# Water threshold for alumina on an Al-containing arsenide

$$2\,\mathrm{AlAs}+3\,\mathrm{H_2O}=\mathrm{Al_2O_3}+3\,\mathrm{H_2}+\tfrac12\,\mathrm{As_4}\tag{1}$$

The threshold of reaction (1) is the water pressure above which alumina is stable as a separate phase beside the arsenide. **The attempt at this threshold in comment 5 is wrong.** It puts the mole fraction of AlAs in the place of its activity in a strongly nonideal alloy. Comments 1 to 4 fix the premises that the wrong attempt and the mended derivation share.

## Beside the reaction

**1. At the gases.** Each $p_i$ is a partial pressure at the solid surface divided by the standard pressure $P^\circ$ = 100 kPa, and is therefore a pure number. The symbol $p_w$ stands for water, and $p_{\mathrm{As_4}}$ counts As₄ molecules and no other arsenic species. The gas is ideal, so its chemical potentials per mole are

$$\mu_i=\mu_i^\circ+RT\ln p_i ,$$

with $R$ the gas constant and $T$ the absolute temperature. The gas is also a reservoir: the reaction does not shift its partial pressures.

The setting is 700 °C, that is $T$ = 973.15 K and $RT$ = 8.09 kJ/mol, at a total pressure of 100 kPa. The carrier is nitrogen, taken as inert, with 1 percent hydrogen, so that $p_{\mathrm{H_2}}$ = 0.010. The arsenic pressure is held at $p_{\mathrm{As_4}}$ = 1.0 × 10⁻⁴. Water is present at a trial pressure $p_t$ = 1.0 × 10⁻¹², and the question is whether alumina is stable in this gas.

**2. At the solids.** The alloy $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{As}$ is a uniform, stoichiometric mixture of $n_A$ moles of AlAs and $n_B$ moles of GaAs, with $n=n_A+n_B$ and $x=n_A/n$. Its starting composition is $x_0$ = 0.1. Gallium passes neither into the gas nor into the oxide, so $n_B$ is constant.

The standard states of the solids are the pure compounds at the temperature $T$, the two arsenides having the crystal structure of the alloy. Alumina forms as a pure bulk phase of unit activity. The model contains no interface energy, no strain energy and no pressure dependence of the Gibbs energies of the solids. The activity $a$ of AlAs in the alloy is defined by

$$\mu_{\mathrm{AlAs}}=\mu_{\mathrm{AlAs}}^\circ+RT\ln a .\tag{2}$$

**3. At "nonideal".** The alloy is modelled as a regular solution. Its Gibbs energy exceeds that of the unmixed compounds by

$$G_{\mathrm{mix}}=RT\left(n_A\ln\frac{n_A}{n}+n_B\ln\frac{n_B}{n}\right)+\Omega\,\frac{n_An_B}{n}.\tag{3}$$

The first term is the ideal mixing term, and the second is the interaction term. The interaction parameter is assumed to be $\Omega$ = 12 kJ per mole of formula units, which gives $\chi=\Omega/RT$ = 1.48. "Strongly nonideal" means here that $|\chi|$ exceeds 1. This value defines a model alloy, and every number that depends on it belongs to that model and makes no claim about real AlGaAs.

**4. At the constant $K$.** The standard Gibbs energy of reaction (1), per mole of alumina, is

$$\Delta_rG^\circ=\mu^\circ_{\mathrm{Al_2O_3}}+3\mu^\circ_{\mathrm{H_2}}+\tfrac12\mu^\circ_{\mathrm{As_4}}-2\mu^\circ_{\mathrm{AlAs}}-3\mu^\circ_w ,$$

and $K=\exp(-\Delta_rG^\circ/RT)$. Since it is built from standard states, $K$ contains neither $x$ nor $\Omega$. The model takes an assumed value $\Delta_rG^\circ$ = −550 kJ/mol, so that $K$ = 3.32 × 10²⁹. The factors that do not depend on the alloy are collected in

$$p_0=p_{\mathrm{H_2}}\,p_{\mathrm{As_4}}^{1/6}\,K^{-1/3},\tag{4}$$

which in this setting is $p_0$ = 3.11 × 10⁻¹³.

## Beside the wrong attempt

**5. The attempt, wrong in its result.** Write the law of mass action for coexistence of alloy and alumina:

$$K=\frac{p_{\mathrm{H_2}}^3\,p_{\mathrm{As_4}}^{1/2}}{a^2\,p_w^3}.\tag{W1}$$

Argue that aluminium occupies a fraction $x$ of the cation sites, and set

$$a=x.\tag{W2}$$

Solve for the water pressure, with a tilde to mark the result of this attempt:

$$\tilde p_w=p_0\,x^{-2/3}.\tag{W3}$$

At $x_0$ this gives $\tilde p_w$ = 1.44 × 10⁻¹². The trial pressure $p_t$ = 1.0 × 10⁻¹² lies below that value. The attempt concludes that alumina is unstable in the given gas and that the alloy keeps its aluminium. **Both the number and the conclusion are wrong for the alloy of equation (3).**

**6. At the checks that the attempt passes.** Equation (W3) returns $p_0$ for pure AlAs, it is proportional to the hydrogen pressure, and it rises as aluminium is diluted. Inserted into (W1) together with (W2), it gives back $K$.

None of these checks tests (W2) in the alloy. At $x=1$ the activity is 1 by the choice of standard state. The hydrogen factor comes from (W1), any activity that increases with $x$ gives a threshold that rises on dilution, and the back-substitution uses (W2) a second time. Comments 7 and 8 test the attempt against the Gibbs energy (3), which does not assume (W2).

## Beside the symptom

**7. The Gibbs energy falls where the attempt says it cannot.** Let reaction (1) advance by an extent $\xi$, so that $\xi$ moles of alumina appear and $n_A$ drops to $n_A-2\xi$. The standard terms of the solids and the chemical potentials of the gases contribute

$$\xi\left[\Delta_rG^\circ+RT\ln\frac{p_{\mathrm{H_2}}^3\,p_{\mathrm{As_4}}^{1/2}}{p_w^3}\right]=3\xi RT\ln\frac{p_0}{p_w},$$

where the right side follows from (4) and $\Delta_rG^\circ=-RT\ln K$. Call this the reaction term. Adding the change in the Gibbs energy of mixing gives the total change for solids and reservoir:

$$\delta G(\xi)=G_{\mathrm{mix}}(n_A-2\xi,\,n_B)-G_{\mathrm{mix}}(n_A,\,n_B)+3\xi RT\ln\frac{p_0}{p_w}.\tag{5}$$

If the alloy is stable against oxidation, $\delta G$ cannot be negative for any $\xi>0$. Take 1 mol of alloy of composition $x_0$ and $\xi$ = 0.001 mol, and evaluate (5) directly from (3):

| Water pressure | Change of ideal mixing term (J) | Change of interaction term (J) | Reaction term (J) | $\delta G$ (J) |
|---|---|---|---|---|
| claimed threshold $\tilde p_w$ | 37.41 | -19.48 | -37.26 | -19.33 |
| trial pressure $p_t$ | 37.41 | -19.48 | -28.34 | -10.41 |

Both totals are negative. Forming alumina lowers the Gibbs energy at the claimed threshold, and it still does so at the trial pressure that the attempt declared safe. This is the symptom.

The columns locate its cause. In the first row the ideal mixing term and the reaction term cancel to within one percent of either, and the interaction term is left uncompensated. In the second row the total without the interaction term would be 9.07 J, which is positive and agrees with the verdict of the attempt. The attempt has thus balanced a Gibbs energy from which $\Omega$ is missing.

**8. Two phases in equilibrium receive two thresholds.** A second symptom needs no value of $K$. Per mole of alloy and in units of $RT$, equation (3) reads

$$g(x)=x\ln x+(1-x)\ln(1-x)+\chi x(1-x),$$

with the curvature

$$g''(x)=\frac{1}{x(1-x)}-2\chi .\tag{6}$$

Because $x(1-x)\le\tfrac14$, the curvature is positive at all compositions when $\chi<2$. The alloy of comment 3 meets this condition and is a single phase.

For $\chi>2$ the curvature is negative around $x=\tfrac12$. Since $g$ is symmetric about that point, it has two minima of equal depth, at $x_b<\tfrac12$ and at $1-x_b$. They share a horizontal tangent and are therefore coexisting phases, with $x_b$ fixed by $g'=0$:

$$\ln\frac{x_b}{1-x_b}+\chi\,(1-2x_b)=0 .\tag{7}$$

For this test take a second assumed value, $\chi$ = 2.5, which gives $x_b$ = 0.145. The argument for (W2) made no use of $\chi$, so it claims this case too. It assigns the two phases thresholds that differ by the factor $[(1-x_b)/x_b]^{2/3}$ = 3.27.

Choose a water pressure between the two. According to the attempt, the Al-rich phase oxidises with a fall in Gibbs energy, while alumina is reduced into the Ga-rich phase, also with a fall in Gibbs energy. Run both steps by the same small extent. Gas and oxide are restored, and AlAs has moved from one phase to the other with a first-order decrease of the Gibbs energy. Phases on a common tangent exchange AlAs with no first-order change, so the attempt contradicts their equilibrium.

## Beside the faulty line

**9. At (W2).** Line (W1) follows from the balance of chemical potentials and the definition (2), and (W3) follows from the two lines before it by algebra. The faulty line is (W2).

The mole fraction counts the occupied sites. The activity, by (2), measures the change in Gibbs energy when AlAs is added or removed. Setting $a=x$ asserts that this change, apart from the standard term, is $RT\ln x$ per mole added. Adding or removing AlAs also changes $\Omega n_An_B/n$, whenever $\Omega\ne0$ and gallium is present, and (W2) discards that change.

## Beside the mended derivation

**10. At the chemical potential.** The derivative that defines $\mu_{\mathrm{AlAs}}$ is taken with respect to $n_A$ at fixed $n_B$, so the total $n$ varies with $n_A$. For the ideal mixing term,

$$\frac{\partial}{\partial n_A}\left(n_A\ln\frac{n_A}{n}+n_B\ln\frac{n_B}{n}\right)=\ln x+1-\frac{n_A}{n}-\frac{n_B}{n}=\ln x .$$

For the interaction term,

$$\frac{\partial}{\partial n_A}\,\frac{n_An_B}{n}=\frac{n_B}{n}-\frac{n_An_B}{n^2}=(1-x)^2 .$$

Hence $\mu_{\mathrm{AlAs}}-\mu^\circ_{\mathrm{AlAs}}=RT\ln x+\Omega(1-x)^2$. Comparison with (2) gives the line that replaces (W2):

$$a=\gamma x,\qquad \gamma=\exp\!\left[\chi(1-x)^2\right].\tag{8}$$

At $x_0$ the activity coefficient is $\gamma$ = 3.32, and the activity is $a$ = 0.332 where the attempt used 0.1.

**11. At the threshold.** Differentiate (5), noting that each mole of reaction removes two moles of AlAs:

$$\frac{d\,\delta G}{d\xi}=-2RT\ln a+3RT\ln\frac{p_0}{p_w}=3RT\ln\frac{p_w^*}{p_w}.\tag{9}$$

The second equality defines

$$\boxed{\,p_w^*=p_0\,a^{-2/3}=p_{\mathrm{H_2}}\;p_{\mathrm{As_4}}^{1/6}\;K^{-1/3}\;a^{-2/3}\,}\tag{10}$$

The slope (9) is negative for $p_w>p_w^*$, so separate alumina is stable above this pressure. The exponents are the coefficients of reaction (1) divided by the coefficient 3 of water: $3/3$ for hydrogen, $(1/2)/3$ for As₄ and $-2/3$ for AlAs, which stands on the same side as water.

Equation (10) rests on the premises of comments 1 and 2 and does not use the form of $G_{\mathrm{mix}}$. With the further premise of a single-phase regular solution it becomes

$$p_w^*=p_0\,x^{-2/3}\exp\!\left[-\tfrac23\chi(1-x)^2\right].\tag{11}$$

**12. At "lower activity raises the threshold".** By (10), $d\ln p_w^*/d\ln a=-\tfrac23$, so a lower AlAs activity raises the threshold. To turn this into a statement about composition, differentiate (11):

$$\frac{d\ln p_w^*}{d\ln x}=-\tfrac23\left[1-2\chi x(1-x)\right].\tag{12}$$

The bracket equals $x(1-x)\,g''(x)$ and is positive for $\chi<2$. In the single-phase alloy a lower aluminium content therefore means a lower activity and a higher threshold. At $x_0$ the logarithmic slope is −0.489, whereas (W3) gives $-\tfrac23$ at every composition.

**13. At "stable below the threshold".** Equation (9) at $\xi=0$ concerns the first trace of oxide. To exclude a finite amount of oxide below the threshold, the curvature of $\delta G$ is needed. With $x$ and $n$ taken at their current values, $dx/d\xi=-2(1-x)/n$, and so

$$\frac{d^2\delta G}{d\xi^2}=\frac{4RT\,(1-x)}{n\,x}\left[1-2\chi x(1-x)\right].\tag{13}$$

This is positive for $\chi<2$ and $0<x<1$. Below the threshold $\delta G$ starts from zero with a positive slope that keeps growing, so no amount of alumina lowers the Gibbs energy. Above the threshold the alloy loses aluminium and its threshold rises. The minimum of $\delta G$ is reached when that threshold has climbed to the imposed water pressure.

**14. Back at the two symptoms.** Insert $p_w=\tilde p_w$ into (9) at $\xi=0$:

$$\left.\frac{d\,\delta G}{d\xi}\right|_{\tilde p_w}=-2RT\ln\gamma=-2\Omega(1-x)^2 .$$

At $x_0$ this is −19.44 kJ per mole of alumina. Multiplied by the extent used in comment 7 it gives -19.44 J. The total found there, -19.33 J, lies above this tangent value, as the positive curvature (13) requires. At $p_w^*$ the slope (9) vanishes, and the first symptom is gone.

For the coexisting phases of comment 8, equation (8) gives

$$\ln\frac{a(x_b)}{a(1-x_b)}=\ln\frac{x_b}{1-x_b}+\chi\left[(1-x_b)^2-x_b^2\right].$$

The square bracket equals $1-2x_b$, so the right side is zero by (7). Both phases have the same activity, 0.901, and (10) gives them one threshold. The second symptom is gone as well.

## Beside the size of the error

**15. At the factor.** Dividing (W3) by (11) gives

$$\frac{\tilde p_w}{p_w^*}=\gamma^{2/3}=\exp\!\left[\frac{2\Omega(1-x)^2}{3RT}\right].\tag{14}$$

The constant $K$ and the gas pressures cancel, so this factor is independent of the assumed $\Delta_rG^\circ$. For the model alloy at 700 °C in nitrogen with 1 percent hydrogen, the mended threshold at $x_0$ is $p_w^*$ = 6.48 × 10⁻¹³, against the wrong value 1.44 × 10⁻¹². **The attempt is too high by a factor of 2.23.** The trial pressure lies between the two values, so the verdict is reversed: alumina is stable in the given gas.

The same gas gives the following values at other compositions.

| $x$ | $\gamma$ | $a$ | wrong $\tilde p_w$ | mended $p_w^*$ | $\tilde p_w/p_w^*$ |
|---|---|---|---|---|---|
| 0.02 | 4.16 | 0.0831 | 4.22 × 10⁻¹² | 1.63 × 10⁻¹² | 2.58 |
| 0.1 | 3.32 | 0.332 | 1.44 × 10⁻¹² | 6.48 × 10⁻¹³ | 2.23 |
| 0.3 | 2.07 | 0.620 | 6.94 × 10⁻¹³ | 4.28 × 10⁻¹³ | 1.62 |
| 0.5 | 1.45 | 0.724 | 4.94 × 10⁻¹³ | 3.86 × 10⁻¹³ | 1.28 |
| 0.9 | 1.01 | 0.913 | 3.34 × 10⁻¹³ | 3.30 × 10⁻¹³ | 1.01 |

By (14) the factor tends to 1 as $x\to1$ and grows on dilution towards $\exp(2\chi/3)$ = 2.69. Dilution makes the activity proportional to $x$, but the constant of proportionality is $e^{\chi}$, so it does not rescue (W2).

**16. At the sign and the tolerance.** The direction of the error follows the sign of $\Omega$. With the assumed parameter reversed in sign, the factor (14) at $x_0$ would be 0.449. The attempt would then put the threshold too low and predict alumina in a range of water pressures where the alloy is stable.

The two thresholds agree within a factor $1+\varepsilon$, in either direction, when

$$|\Omega|\le\frac{3RT\ln(1+\varepsilon)}{2(1-x)^2}.$$

For $\varepsilon$ = 10 percent at $x_0$, this requires $|\Omega|$ to be at most 1.43 kJ/mol. For $\Omega=0$ the factor (14) is 1 and (W2) is correct.

**17. At a refitted constant.** Replacing $K$ in (W3) by $K\gamma(x_0)^2$ reproduces the mended threshold at $x_0$. The replacement multiplies (W3) by the same number at every composition, while the correction in (11) varies with $x$. For pure AlAs, where (W3) was right, the refitted formula is too low by the factor 2.23. No single value of $K$ mends the attempt over the whole range of composition.

**18. At the hydrogen fraction.** The threshold (10) is proportional to $p_{\mathrm{H_2}}$, and the nitrogen does not appear in it. At fixed total pressure, arsenic pressure and water pressure $p_t$, the alloy of composition $x_0$ is stable when the hydrogen fraction is at least its present value times $p_t/p_w^*$. That minimum is 1.54 percent. The attempt gives 0.692 percent, and so places the 1 percent of the setting on the wrong side of the limit.

**19. At the aluminium that the gas allows.** Solved for the activity, (10) says that an alloy withstands the trial pressure up to

$$a_{\lim}=\left(p_0/p_t\right)^{3/2},$$

which is 0.174. The attempt reads this number as the largest allowed mole fraction. The mended limit $x_{\lim}$ solves

$$x_{\lim}\exp\!\left[\chi(1-x_{\lim})^2\right]=a_{\lim},$$

whose root is unique because the activity increases with $x$ (comment 12). The root is $x_{\lim}$ = 0.0449. The attempt overstates the allowed aluminium fraction by the factor $\gamma(x_{\lim})$ = 3.87, which is larger than its error in the threshold.

The water threshold is plotted against $x$ on logarithmic axes, from the mended equation (11) and from the wrong equation (W3), for the model alloy with $\chi$ = 1.48 at 700 °C, $p_{\mathrm{H_2}}$ = 0.010 and $p_{\mathrm{As_4}}$ = 1.0 × 10⁻⁴. Alumina is stable above the mended curve, which meets the straight line of the attempt at $x=1$ and lies below it at every other composition. The trial pressure crosses the mended curve at $x_{\lim}$ = 0.0449 and the wrong line at $x$ = 0.174, so the attempt gives the wrong verdict for every alloy between these two compositions, including $x_0$ = 0.1.

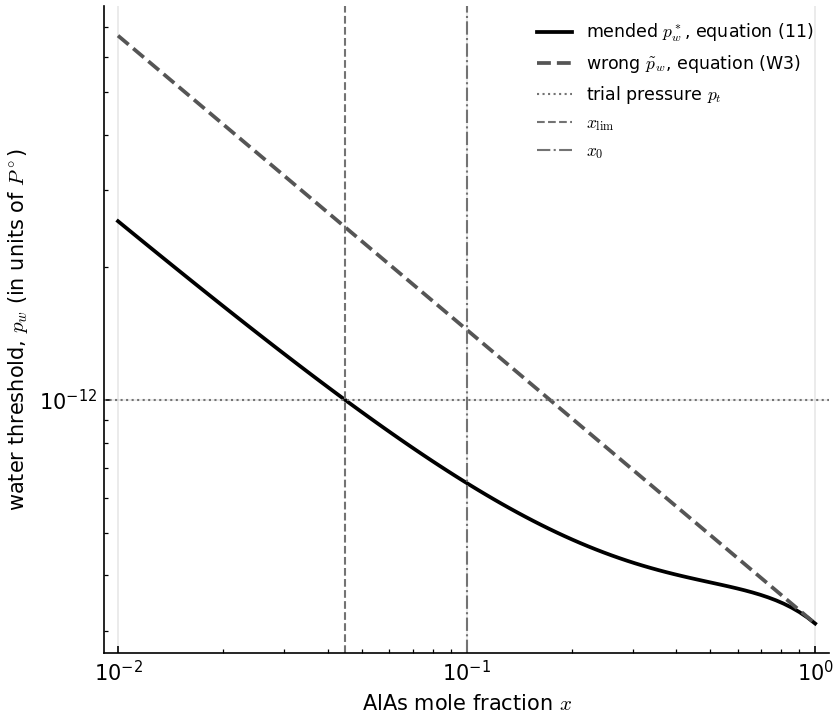

An alloy that starts at $x_0$ and stays uniform reaches equilibrium at $x_{\lim}$, by comment 13. Since $n_B$ is constant and $n_A=n_Bx/(1-x)$, the fraction of its aluminium that ends in alumina is

$$f=1-\frac{x_{\lim}\,(1-x_0)}{x_0\,(1-x_{\lim})}.$$

At equilibrium with the given gas the model alloy has lost 57.7 percent of its aluminium to the oxide, where the wrong attempt predicted no loss.